# Choosing a coolant for a vibrational lifetime of 7 ps

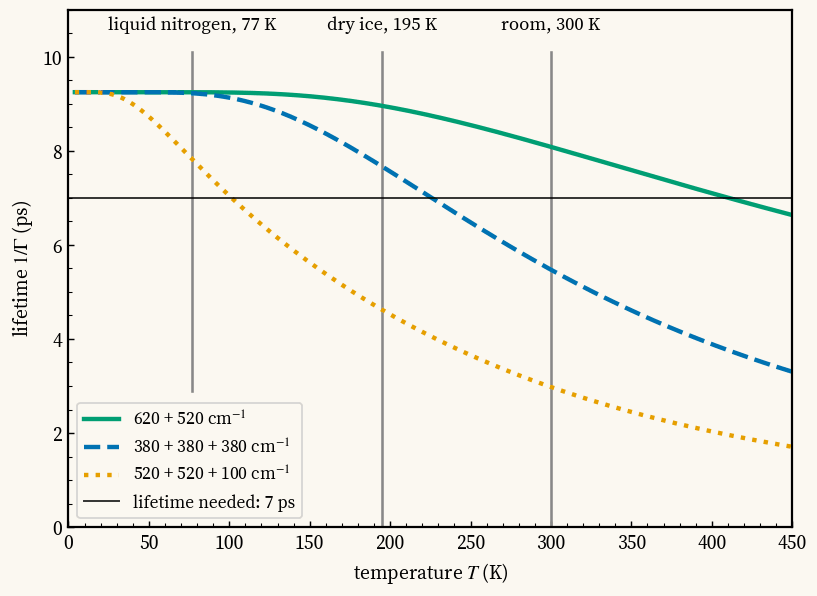

**Figure 1.** Energy lifetime $1/\Gamma$ of a local vibration at 1140 cm⁻¹ in a model crystal, against bath temperature $T$, for three sets of quanta that can receive its energy. Golden-rule calculation with fixed frequencies. All curves share a zero-temperature lifetime of 9.25 ps, set by the choice of coupling. Lattice phonons end at 520 cm⁻¹; the 620 cm⁻¹ quantum is a second vibration of the defect. Vertical lines mark three bath temperatures; the horizontal line marks the required lifetime.

Liquid nitrogen is the choice when the vibration decays into three lattice phonons of unknown frequencies. The dashed and dotted curves are the slowest and fastest such decays, whatever the phonon spectrum below the cutoff, and at 77 K both lie above the 7 ps line (Fig. 1). The temperature at which the dotted curve meets the horizontal line is therefore the warmest setting that is safe for every three-phonon decay. Its early fall comes from the 100 cm⁻¹ phonon, whose thermal occupation of 0.18 at 77 K already stimulates the decay. The rate is then 1.18 times its cold value, so the guarantee requires a zero-temperature lifetime of at least $7\times1.18\approx8.3$ ps.

The two warmer baths require closer knowledge of the route. On the dry-ice line, the requirement falls between the dashed and dotted curves, so three-phonon decay may pass or fail depending on how the energy is shared. At room temperature only one curve still qualifies, and it belongs to the 620 + 520 cm⁻¹ pair, which includes the defect's own second vibration. Identifying that pair as the route would make cooling unnecessary for this target, with a margin of about 1 ps. The frequencies resemble those of interstitial oxygen in silicon, where isotope experiments have been explained by such a pair. These settings secure energy storage only; dephasing can end phase coherence sooner.